# Why does one stored electron shift the threshold by $q/C_{pp}$ and not by $q/C_T$?

**Question**

I am working through the electrostatics of an embedded split-gate flash cell. It has a select gate beside the floating gate, an erase gate, and a separate coupling gate above the floating gate. The threshold is measured by sweeping the coupling gate while every other terminal is held at a fixed voltage.

If I add one electron to the floating gate with all terminal voltages fixed, I find that the floating-gate potential drops by $q/C_T$, where $C_T$ is the sum of all capacitances attached to the floating gate. But the threshold step is stated as $q/C_{pp}$, where $C_{pp}$ is the capacitance between coupling gate and floating gate alone. Where do the other capacitances go? And does the answer survive if the silicon under the floating gate is a nonlinear capacitor?

---

**Answer**

Both expressions are right, and they answer different questions. $q/C_T$ is the change of the floating-gate potential when the coupling-gate voltage is held fixed. $q/C_{pp}$ is the change of the coupling-gate voltage when the floating-gate potential is held fixed. A threshold measurement is of the second kind, because it brings the transistor back to the same current, and hence the floating gate back to the same potential. At an unchanged potential, the charges facing all the other electrodes are unchanged too, so the coupling-gate capacitor has to balance the whole extra electron. Nonlinear silicon does not alter this.

## Premises and conventions

The elementary charge is $q>0$, so an electron carries $-q$. The channel is n-type. All voltages refer to one common ground.

- $V_F$ is the potential of the floating gate and $Q_F$ its net charge.
- $V_C$ is the voltage of the coupling gate.
- $u$ stands for the whole list of other terminal voltages: select gate, erase gate, source, drain and substrate. The list is held fixed throughout a threshold measurement.

I use four premises.

1. **Isolated conductor.** The floating gate is a conductor with a single potential, and no charge enters or leaves it during a sweep.
2. **Linear coupling capacitor.** The part of $Q_F$ that faces the coupling gate is $C_{pp}(V_F-V_C)$, apart from a constant due to built-in potentials and fixed dielectric charge. $C_{pp}$ does not depend on bias.
3. **Everything else.** The rest of $Q_F$ is a function $G(V_F;u)$, which also absorbs the constant just mentioned. It may be nonlinear. It does not depend on $V_C$, and it does not decrease when $V_F$ rises.
4. **Current set by the floating gate.** The quasi-static read current is $I=f(V_F;u)$. It rises strictly with $V_F$ and has no direct dependence on $V_C$.

The threshold $V_{th}$ is the value of $V_C$ at which the current equals a chosen reference $I_r$, which lies within the range of $f$. Premise 4 covers the series select transistor as well: its gate voltage belongs to $u$, and its effect on the current is contained in $f$.

## Step 1: charge balance

Adding the two parts of the floating-gate charge gives

$$Q_F=C_{pp}(V_F-V_C)+G(V_F;u).\tag{1}$$

The sign follows from the capacitor law. If the floating gate is more positive than the coupling gate, its face towards that gate carries positive charge.

## Step 2: the threshold fixes the floating-gate potential

At threshold the current is $I_r$, so the floating gate sits at a potential $V^*$ defined by

$$f(V^*;u)=I_r.\tag{2}$$

Since $f$ rises strictly with $V_F$, this equation has one solution. Neither $Q_F$ nor $V_C$ appears in it. Therefore $V^*$ is the same number before and after an electron is added, provided that $u$ and $I_r$ are the same.

The crossing is also unique as a function of the swept voltage. Differentiating (1) at constant $Q_F$ gives

$$0=C_{pp}(dV_F-dV_C)+\frac{\partial G}{\partial V_F}\,dV_F .$$

With the total capacitance

$$C_T(V_F)=C_{pp}+\frac{\partial G}{\partial V_F},\tag{3}$$

this becomes

$$\frac{dV_F}{dV_C}=\frac{C_{pp}}{C_T}>0.\tag{4}$$

So $V_F$, and with it the current, rises with $V_C$, and the reference current is crossed once.

## Step 3: solve for the threshold

Set $V_F=V^*$ and $V_C=V_{th}$ in (1):

$$Q_F=C_{pp}(V^*-V_{th})+G(V^*;u).$$

Solving for the threshold,

$$V_{th}(Q_F)=V^*+\frac{G(V^*;u)-Q_F}{C_{pp}}.\tag{5}$$

The other capacitances have not vanished from the threshold itself. They sit in $G(V^*;u)$ and help to set its absolute value. But that term is evaluated at a fixed potential and fixed terminal voltages, so it is a constant as far as $Q_F$ is concerned.

## Step 4: add one electron

Replace $Q_F$ by $Q_F-q$ in (5) and subtract:

$$\Delta V_{th}=V_{th}(Q_F-q)-V_{th}(Q_F)=\frac{-(Q_F-q)+Q_F}{C_{pp}},$$

$$\boxed{\;\Delta V_{th}=+\frac{q}{C_{pp}}\;}\tag{6}$$

The threshold rises, since a more positive coupling gate is needed to offset the added negative charge. No expansion in small quantities was made. Because (5) is linear in $Q_F$, a cell holding $n$ electrons more than a reference state has

$$V_{th}(n)=V_{th}(0)+n\,\frac{q}{C_{pp}}.\tag{7}$$

The thresholds form an evenly spaced ladder. Changing the select-gate or erase-gate read voltage can move the ladder as a whole, but under the premises it leaves the spacing unchanged.

## Reconciling this with your $q/C_T$

Your calculation describes the first half of a two-stage process. Start at threshold, with $V_F=V^*$.

**Stage A: add the electron at fixed $V_C$.** From (1), at constant $V_C$, $dQ_F=C_T\,dV_F$. The floating-gate potential falls from $V^*$ to $V^*-\delta$, where

$$\int_{V^*-\delta}^{V^*}C_T(v)\,dv=q.\tag{8}$$

If $C_T$ is constant over this interval, $\delta=q/C_T$, which is your result. The current is now below $I_r$.

**Stage B: raise $V_C$ at fixed charge until the current is restored.** The floating gate has to climb back from $V^*-\delta$ to $V^*$. Equation (4) says that each increment $dV_F$ costs $dV_C=(C_T/C_{pp})\,dV_F$. The total cost is

$$\Delta V_C=\frac{1}{C_{pp}}\int_{V^*-\delta}^{V^*}C_T(v)\,dv=\frac{q}{C_{pp}},$$

where the last step uses (8). The same integral of $C_T$ governs the fall and the recovery, so it cancels whatever its shape. At a given $C_{pp}$, a larger $C_T$ weakens the response of the floating gate to added charge and its response to the coupling gate by the same factor.

For constant capacitances this is the short identity

$$\frac{q/C_T}{C_{pp}/C_T}=\frac{q}{C_{pp}},$$

in which $C_{pp}/C_T$ is the coupling ratio of the cell.

## The whole transfer curve moves

Rearrange (1) as

$$C_{pp}V_F+G(V_F;u)=Q_F+C_{pp}V_C.$$

The left side rises strictly with $V_F$, so $V_F$ is determined by the combination $Q_F+C_{pp}V_C$. Removing $q$ from $Q_F$ and adding $q/C_{pp}$ to $V_C$ leaves this combination unchanged. Hence

$$I(V_C,\;Q_F-q)=I\!\left(V_C-\frac{q}{C_{pp}},\;Q_F\right).\tag{9}$$

An added electron translates the entire current-voltage curve along the $V_C$ axis without deforming it. The step is therefore the same for every reference current within the range of $f$.

Equation (9) also gives the current change caused by one electron arriving on or leaving the floating gate. With the transconductance $g_C=\partial I/\partial V_C$, the first-order current change at a fixed read voltage is

$$\Delta I\simeq-g_C\,\frac{q}{C_{pp}}$$

when one electron arrives. It has the opposite sign when one leaves.

## What would change the denominator?

Three variations show how the result depends on the swept gates, on direct control of the current and on where the electron sits.

**Sweeping a different set of gates.** Suppose the erase gate has a linear capacitance $C_e$ to the floating gate and no direct effect on the current. Let the coupling gate and erase gate be swept together, so that both voltages change by $\Delta V$. At fixed $V^*$, the charge facing these two gates changes by $-(C_{pp}+C_e)\Delta V$, while all other parts stay fixed. Equating this to $-q$ gives

$$\Delta V=\frac{q}{C_{pp}+C_e}.$$

For swept electrodes with linear capacitances and no direct effect on the current, the denominator is their total capacitance to the floating gate. With a separate coupling gate swept on its own, that is $C_{pp}$.

**Direct control of the channel.** Now let fringing fields from the coupling gate influence the current, so that $I=f(V_F,V_C;u)$, while (1) is kept. Define

$$\lambda=\frac{\partial f/\partial V_C}{\partial f/\partial V_F}\ge 0,$$

and take $\lambda$ and $C_T$ as constant over one step. Returning to the reference current no longer means returning to the same $V_F$. Instead, the two conditions are

$$C_T\,\Delta V_F-C_{pp}\,\Delta V_C=-q,\qquad \Delta V_F+\lambda\,\Delta V_C=0.$$

The first is the charge balance and the second is constant current. Inserting $\Delta V_F=-\lambda\,\Delta V_C$ into the first gives

$$\Delta V_{th}=\frac{q}{C_{pp}+\lambda C_T}.\tag{10}$$

Here the total capacitance does enter, and for $\lambda>0$ the step is smaller than $q/C_{pp}$. Setting $\lambda=0$ restores (6). This identifies premise 4 as the reason why $C_T$ drops out.

**An electron trapped in the dielectric.** Suppose the electron is not on the floating gate but in the dielectric between it and the coupling gate. Treat that dielectric as a uniform parallel-plate layer of thickness $t$, area $A$ and permittivity $\varepsilon$, and spread the charge $-q$ over a sheet at distance $z$ from the coupling gate. Let $Q_p$ be the charge on the floating-gate face. By Gauss's law, the displacement directed towards the coupling gate is $Q_p/A$ before the sheet and $(Q_p-q)/A$ beyond it. Adding the voltage drops,

$$V_F-V_C=\frac{Q_p(t-z)+(Q_p-q)z}{\varepsilon A}=\frac{Q_p}{C_{pp}}-\frac{z}{t}\frac{q}{C_{pp}},$$

with $C_{pp}=\varepsilon A/t$. At threshold $V_F=V^*$. The floating-gate charge $Q_F$ and the charge facing the other electrodes are both unchanged, so $Q_p$ is unchanged as well. The threshold shift is then

$$\Delta V_{th}=\frac{z}{t}\,\frac{q}{C_{pp}}.\tag{11}$$

It grows from zero at the coupling gate to the full step at the floating-gate surface. An electron on the floating gate itself has no such position dependence, because by premise 1 the gate is an equipotential and $Q_F$ alone enters the balance.

## From one step to few-electron statistics

Equation (7) converts any distribution of electron number into a distribution of threshold. If $n$ has standard deviation $\sigma_n$, then

$$\sigma_V=\frac{q}{C_{pp}}\,\sigma_n .$$

A mean threshold shift $\Delta V$ corresponds to a mean number

$$\bar n=\frac{C_{pp}\,\Delta V}{q}.\tag{12}$$

As a specific statistical model, let the number of injected electrons be Poisson distributed. Its variance then equals its mean, $\sigma_n^2=\bar n$, and

$$\sigma_V=\frac{q}{C_{pp}}\sqrt{\frac{C_{pp}\,\Delta V}{q}}=\sqrt{\frac{q\,\Delta V}{C_{pp}}}.\tag{13}$$

At a given mean shift, halving $C_{pp}$ doubles the single-electron step, halves the mean number of electrons, and multiplies the Poisson spread by $\sqrt2$.

## Numerical illustration: a split-gate cell with a coupling gate

Consider a model cell whose coupling gate covers the floating gate over an assumed length of 100 nm and an assumed width of 80 nm. The dielectric between them has an assumed thickness of 14 nm and an assumed relative permittivity $\varepsilon_r$ of 4. The model takes the parallel-plate value for the coupling capacitance, with $\varepsilon_0$ the vacuum permittivity:

$$C_{pp}=\frac{\varepsilon_r\varepsilon_0LW}{t}.$$

This gives $C_{pp}$ = 0.0202 fF. The other capacitances of the floating gate are assumed constants:

| Electrode facing the floating gate | Symbol | Assumed value (fF) |
|---|---|---|
| Erase gate | $C_e$ | 0.006 |
| Select gate | $C_w$ | 0.004 |
| Source | $C_s$ | 0.006 |
| Channel silicon | $C_{ch}$ | 0.016 |

Their sum with $C_{pp}$ is $C_T$ = 0.0522 fF, so the coupling ratio is 0.387.

**The step.** One additional electron raises the threshold at the coupling gate by

$q/C_{pp}$ = **7.92 mV**.

At fixed terminal voltages, the same electron lowers the floating-gate potential by $q/C_T$ = 3.07 mV. Dividing this smaller number by the coupling ratio returns the threshold step.

**The ladder.** For the read operation, let the erase gate, source and channel silicon be at zero voltage as seen by their capacitors, and the select gate at $V_W$ = 1.2 V. Let the reference current be reached at an assumed floating-gate potential $V^*$ of 0.8 V, and assume zero built-in potentials and no fixed dielectric charge. With $Q_F=-nq$, equation (5) becomes

$$V_{th}(n)=V^*+\frac{(C_e+C_s+C_{ch})V^*+C_w(V^*-V_W)+nq}{C_{pp}}.$$

The uncharged cell has $V_{th}(0)$ = 1.83 V, and each stored electron adds one step of 7.92 mV to it.

How can one electron shift the floating-gate potential by $q/C_T$ and the threshold by $q/C_{pp}$? The plot shows $V_F$ against $V_C$ for this cell with zero and one stored electron, with the select gate held at 1.2 V and the erase gate, source and channel silicon at zero. The vertical gap between the lines is $q/C_T$ = 3.07 mV, while their crossings with $V^*$ lie $q/C_{pp}$ = 7.92 mV apart along the $V_C$ axis.

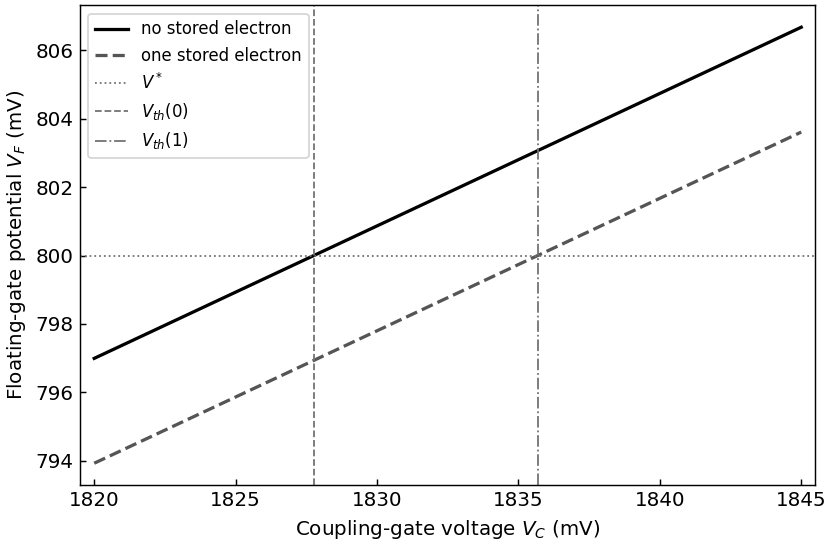

**The electron count.** For a mean programmed shift of 4 V, equation (12) gives a mean of 505 stored electrons. If their number is Poisson distributed, equation (13) gives a threshold spread of 178 mV.

The other capacitances affect where this model cell's ladder begins. The spacing of its rungs is set by $C_{pp}$.